APPENDIX. TRANSFER LENGTH IN A LAYERED FILM WITH ANISOTROPIC CONDUCTION

1. Model and result

A film of thickness t fills 0 < z < t. Its layers lie parallel to the film, so the principal resistivities are ρx in the plane and ρz along the c axis. A metal covers the top face z = t for all x > 0. The bottom face z = 0 is insulating, and nothing varies along the width of the contact.

The conventions are as follows. The potential φ(x,z) is measured from that of the metal, which is an equipotential. The current density has the components

Jx = −(1/ρx) ∂φ/∂x,  Jz = −(1/ρz) ∂φ/∂z.

The interface has the specific contact resistivity ρc, a resistance times an area. The current density passing up into the metal is φ(x,t)/ρc. The contact is long, and φ tends to zero for large x. All four parameters t, ρx, ρz and ρc are positive constants. Two dimensionless groups are sufficient:

s = √(ρz/ρx),  β = ρz t/ρc.

The result is that the slowest decay under the contact follows exp(−x/L), with

L = t s/u,  u tan u = β,  0 < u < π/2.  (1)

The function u tan u rises continuously and strictly from 0 to infinity on this interval, so (1) defines one value of u for each β > 0.

"Slowest" has a definite meaning here. Every potential that satisfies the premises decays under the contact at least as fast as a constant times exp(−x/L), and some potential decays at precisely this rate.

Two derivations follow. The first replaces the film by a stack of sheets, applies Kirchhoff's current law, and finds the smallest eigenvalue of a matrix. The second treats the continuous film and obtains the decay from an inequality, without an expansion in modes.

2. First derivation: a stack of sheets

Current balance

Divide the film into N ≥ 2 sheets of thickness d = t/N, numbered n = 1 to N from the bottom. Sheet n has one potential Vₙ(x) across its thickness. It carries the current per unit width

Kₙ = −(d/ρx) Vₙ′,

where the prime is the derivative with respect to x. Neighbouring sheets are joined by the specific resistance ρz d. The current density passing up from sheet n is therefore

jₙ = (Vₙ − Vₙ₊₁)/(ρz d) for n < N,  j_N = V_N/ρc,

and j₀ = 0 at the insulating bottom. Kirchhoff's law for a short piece of sheet n reads Kₙ′ = jₙ₋₁ − jₙ. Inserting Kₙ and multiplying by −ρz d gives

s² d² Vₙ″ = ρz d (jₙ − jₙ₋₁).

Written out for the bottom sheet, an inner sheet and the top sheet, this is

s² d² V₁″ = V₁ − V₂,
s² d² Vₙ″ = 2Vₙ − Vₙ₋₁ − Vₙ₊₁,
s² d² V_N″ = (1 + β/N) V_N − V_{N−1},

because ρz d/ρc = β/N. In matrix form, s² d² V″ = A V with a symmetric matrix A.

Decay lengths

For any vector v, the quadratic form of A is

v·Av = Σ (vₙ₊₁ − vₙ)² + (β/N) v_N²,

with the sum running from n = 1 to N − 1. It vanishes if and only if all components are equal and the last one is zero, hence for v = 0. All eigenvalues of A are therefore positive.

By the spectral theorem for symmetric matrices, V(x) can be expanded in orthogonal eigenvectors of A. The coefficient belonging to the eigenvalue λ obeys s² d² c″ = λ c. Its solution that tends to zero for large x is proportional to exp(−x/ℓ), with

ℓ = s d/√λ.

The slowest decay belongs to the smallest eigenvalue.

The smallest eigenvalue

Write an eigenvalue below 4 as λ = 4 sin²(θ/2) = 2 − 2 cos θ, with 0 < θ < π. The first N − 1 rows of Av = λv determine v successively from v₁. They are solved by

vₙ = cos((n − ½)θ).

For the inner rows this follows from

cos((n − 3/2)θ) + cos((n + ½)θ) = 2 cos θ cos((n − ½)θ).

For the first row it follows from the same identity, because the formula gives v₀ = cos(−θ/2) = v₁.

The last row remains. Let v_{N+1} = cos((N + ½)θ) be the continuation of the formula by one step. Then 2v_N − v_{N−1} − v_{N+1} = λ v_N holds by the identity. Subtracting the last row of Av = λv from it leaves

v_N − v_{N+1} = (β/N) v_N.

The left side equals 2 sin(Nθ) sin(θ/2). With u = Nθ the condition becomes

2N sin(u/2N) sin u = β cos(u − u/2N).  (2)

Consider the interval 0 < u < πN/(2N − 1). At its lower end the left side of (2) is 0 and the right side is β. At its upper end the right side is 0, while the left side is positive because there u < π. By continuity (2) has a root u_N in the interval.

For every u in this interval, (N − ½)θ < π/2, so all components vₙ are positive. Two such eigenvectors have a positive scalar product. Eigenvectors of a symmetric matrix with different eigenvalues are orthogonal, so the interval contains one root and no more. An eigenvalue smaller than that of u_N would have a smaller θ, hence a root in the same interval, which has just been excluded. The root u_N therefore gives the smallest eigenvalue, and the slowest decay length of the stack is

L_N = s t/(2N sin(u_N/2N)).  (3)

If the potentials Vₙ(0) at the contact edge are non-negative and not all zero, their scalar product with this positive eigenvector is positive. The slowest mode is then present in V(x).

The continuous film

Let N grow at fixed t, ρx, ρz and ρc. The numbers u_N are bounded, and the upper end of their interval tends to π/2. On bounded intervals 2N sin(u/2N) tends uniformly to u, and cos(u − u/2N) tends uniformly to cos u. Every limit point of the sequence u_N therefore satisfies

u sin u = β cos u,  0 ≤ u ≤ π/2.

The end u = 0 would require β = 0, and the end u = π/2 would require π/2 = 0. Both are excluded. Division by cos u gives u tan u = β, which has a single root between the ends. The whole sequence u_N converges to it, and (3) becomes L = t s/u. This is (1).

3. Second derivation: an inequality for the continuous film

Equations

Charge conservation, ∂Jx/∂x + ∂Jz/∂z = 0, gives inside the film

s² ∂²φ/∂x² = −∂²φ/∂z².  (4)

The insulating bottom requires ∂φ/∂z = 0 at z = 0. At the top the current density reaching the interface equals the one passing through it, −(1/ρz) ∂φ/∂z = φ/ρc, or

∂φ/∂z = −(β/t) φ at z = t.  (5)

Choose a position x₀ > 0 under the contact. For x ≥ x₀ let φ be smooth up to both faces, and let it tend to zero uniformly in z for large x.

Completing a square across the film

Let f(z) be any smooth function on 0 ≤ z ≤ t, and define

Q(f) = ∫ (f′)² dz + (β/t) f(t)²,

with all integrals over z running from 0 to t. In this section f′ and g′ are derivatives with respect to z. For a smooth function g(z) with g(0) = 0, integration by parts of the mixed term gives

∫ (f′ + g f)² dz = ∫ (f′)² dz + g(t) f(t)² − ∫ (g′ − g²) f² dz.

Require g′ − g² to be a constant k². With g(0) = 0 the solution is g = k tan(kz), which is finite across the film if kt < π/2. Require also g(t) = β/t, so that the first two terms on the right form Q(f). With u = kt this condition is

u tan u = β,  0 < u < π/2.

The identity then reads

Q(f) = k² ∫ f² dz + ∫ (f′ + g f)² dz ≥ k² ∫ f² dz.  (6)

Equality holds if and only if f′ = −g f, which means that f is proportional to cos(kz).

From the inequality to a decay

Define E(x) = ∫ φ² dz. Differentiating twice with respect to x gives

E″ = 2 ∫ (∂φ/∂x)² dz + 2 ∫ φ (∂²φ/∂x²) dz.

Use (4) in the last term, integrate by parts over z and insert the conditions at both faces:

∫ φ (∂²φ/∂x²) dz = −(1/s²) ∫ φ (∂²φ/∂z²) dz = Q(φ)/s².

With (6) and the abbreviation L = s/k = t s/u, it follows that

E″ ≥ 2 ∫ (∂φ/∂x)² dz + 2E/L².

Now let M = √E, which measures the size of the potential across a section. Where E > 0, E″ = 2MM″ + 2(M′)². The Cauchy–Schwarz inequality gives

(M′)² = (E′)²/(4E) = (∫ φ (∂φ/∂x) dz)²/E ≤ ∫ (∂φ/∂x)² dz.

Subtracting 2(M′)² from E″ therefore leaves

M″ ≥ M/L².  (7)

Comparison with an exponential

Let B(x) = M(x₀) exp(−(x − x₀)/L) and D = B − M. Then D is zero at x₀ and tends to zero for large x. Suppose that D is negative somewhere. It then has a negative minimum at some x₁ > x₀. At x₁, M exceeds B and B ≥ 0, so M is positive and (7) applies. Since B″ = B/L²,

D″(x₁) ≤ (B − M)/L² = D(x₁)/L² < 0.

A minimum requires D″(x₁) ≥ 0, which is a contradiction. Hence

M(x) ≤ M(x₀) exp(−(x − x₀)/L) for x ≥ x₀.  (8)

No potential that satisfies the premises decays more slowly than exp(−x/L).

The bound is reached

The potential φ = cos(kz) exp(−x/L) satisfies (4), because s²/L² = k². Its z derivative vanishes at the bottom. At the top, (5) requires k tan(kt) = β/t, which is the condition on k. For this potential (8) is an equality, so L is the slowest decay length, as stated in (1).

The same rate holds for every potential that is non-negative, and not identically zero, on the section x₀. To see this, define P(x) = ∫ φ cos(kz) dz. Two integrations by parts in (4) give s² P″ = k² P. The boundary terms cancel at the top, because φ and cos(kz) obey the same condition (5), and they vanish at the bottom. Since P tends to zero for large x,

P(x) = P(x₀) exp(−(x − x₀)/L).

Here P(x₀) > 0, because cos(kz) > 0 throughout the film. The Cauchy–Schwarz inequality gives P ≤ M √(∫ cos²(kz) dz), so M cannot decay faster than exp(−x/L). Together with (8) this fixes its decay length as L.

4. Limits and bounds

Let ρc tend to zero at fixed t, ρx and ρz. Then β tends to infinity. From tan u = β/u > 2β/π it follows that u tends to π/2, and

L → (2t/π) √(ρz/ρx).  (9)

A perfectly transmitting interface thus leaves a finite transfer length, set by the film's thickness and anisotropy. Since u < π/2 for every ρc > 0, L lies above the value in (9).

The partial-fraction expansion of the cotangent,

u cot u = 1 − 2u² Σ 1/(n²π² − u²),  n = 1, 2, 3, ...,

gives a form that covers both ends. By (1), u cot u = u²/β. Division by u² yields

1/u² = 1/β + κ,  κ = 2 Σ 1/(n²π² − u²).

Multiplication by t²s² gives

L² = (t/ρx)(ρc + κ ρz t),  1/3 < κ < 4/π².  (10)

The bounds on κ follow because each term of the sum increases with u. At u → 0 the sum gives κ = 1/3, and at u → π/2 the relation κ = (1 − u cot u)/u² gives κ = 4/π².

For β → 0 the ratio of L² to ρc t/ρx, which is 1 + κβ, tends to 1. This gives the sheet formula

L → √(ρc t/ρx).

The sheet formula contains no c-axis resistivity. By (10) it lies below L for every positive ρz.

5. Numbers for a model film

A graphite film under palladium is represented by a model layered film under a metal. The thickness is t = 20 nm. The resistivities are assumed to be ρx = 10⁻⁶ Ω m and ρz = 10⁻³ Ω m, so s = 31.6. Three assumed values of ρc are compared. The resulting lengths are those of the model.

ρc (Ω m²) | β | u | κ | L (nm) | √(ρc t/ρx) (nm)
10⁻¹⁰ | 0.200 | 0.433 | 0.338 | 1460 | 1410
10⁻¹¹ | 2 | 1.08 | 0.362 | 587 | 447
10⁻¹² | 20 | 1.50 | 0.397 | 423 | 141

The limit (9) for this film is 403 nm. In the last row the sheet formula falls below this limit, while L stays above it.

L from (1) is compared with the sheet formula √(ρc t/ρx) in the figure as ρc varies, with t = 20 nm, ρx = 10⁻⁶ Ω m and ρz = 10⁻³ Ω m held fixed. The two curves merge at large ρc. Towards small ρc, L levels off at the limit (9), while the sheet formula keeps falling.

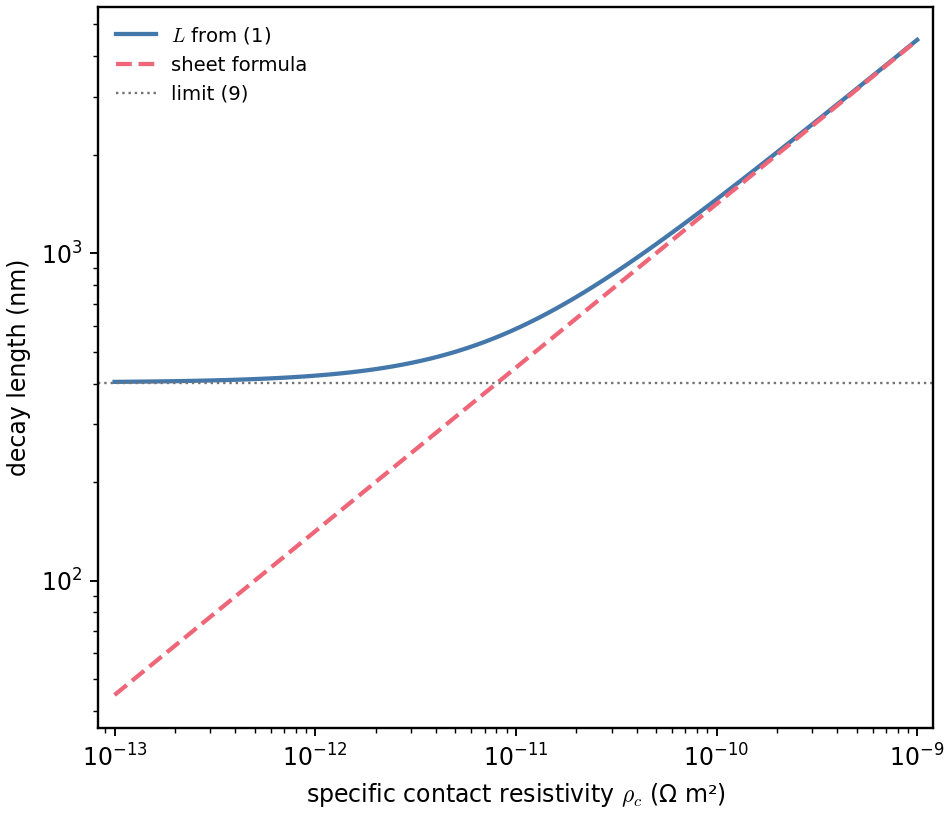

In the slowest mode the potential varies across the film as cos(uz/t). Its value at the top divided by its value at the bottom is therefore cos u. For the middle row this ratio is 0.474.

The stack of section 2 can be evaluated for the same middle row. Equations (2) and (3) give L_N = 571.2 nm for N = 10, 583.2 nm for N = 40 and 586.3 nm for N = 160. These values rise towards the continuous result, L = 587.3 nm.

6. What each route assumes

Both routes assume:

– steady current and Ohm's law, with uniform ρx and ρz along the film's principal axes;
– a metal at one potential and a linear interface with constant ρc;
– an insulating bottom face and no variation along the width;
– a contact long enough to be treated as extending to infinity, with a potential that tends to that of the metal.

The first route also assumes that each sheet has one potential across its thickness and that the resistance between sheets can be lumped into ρz d. Its mathematical basis is the spectral theorem for finite symmetric matrices. For a stack that meets these premises, (3) holds at the given N. To reach (1), the route further assumes that the continuous film is the limit of such stacks at fixed t, ρx, ρz and ρc.

The second route assumes no sheets and takes no limit in their number. It requires a potential that is smooth up to both faces for x ≥ x₀ and tends to zero uniformly across the film. Starting at x₀ > 0 leaves the contact edge outside the region where smoothness is required. The route uses integration by parts, the Cauchy–Schwarz inequality and a comparison at a minimum. It needs no theorem on the completeness of modes.

The first route obtains u from the smallest eigenvalue of a current balance. The second obtains it from the largest constant k² for which (6) holds for every profile f. Both give u tan u = ρz t/ρc and L = (t/u) √(ρz/ρx).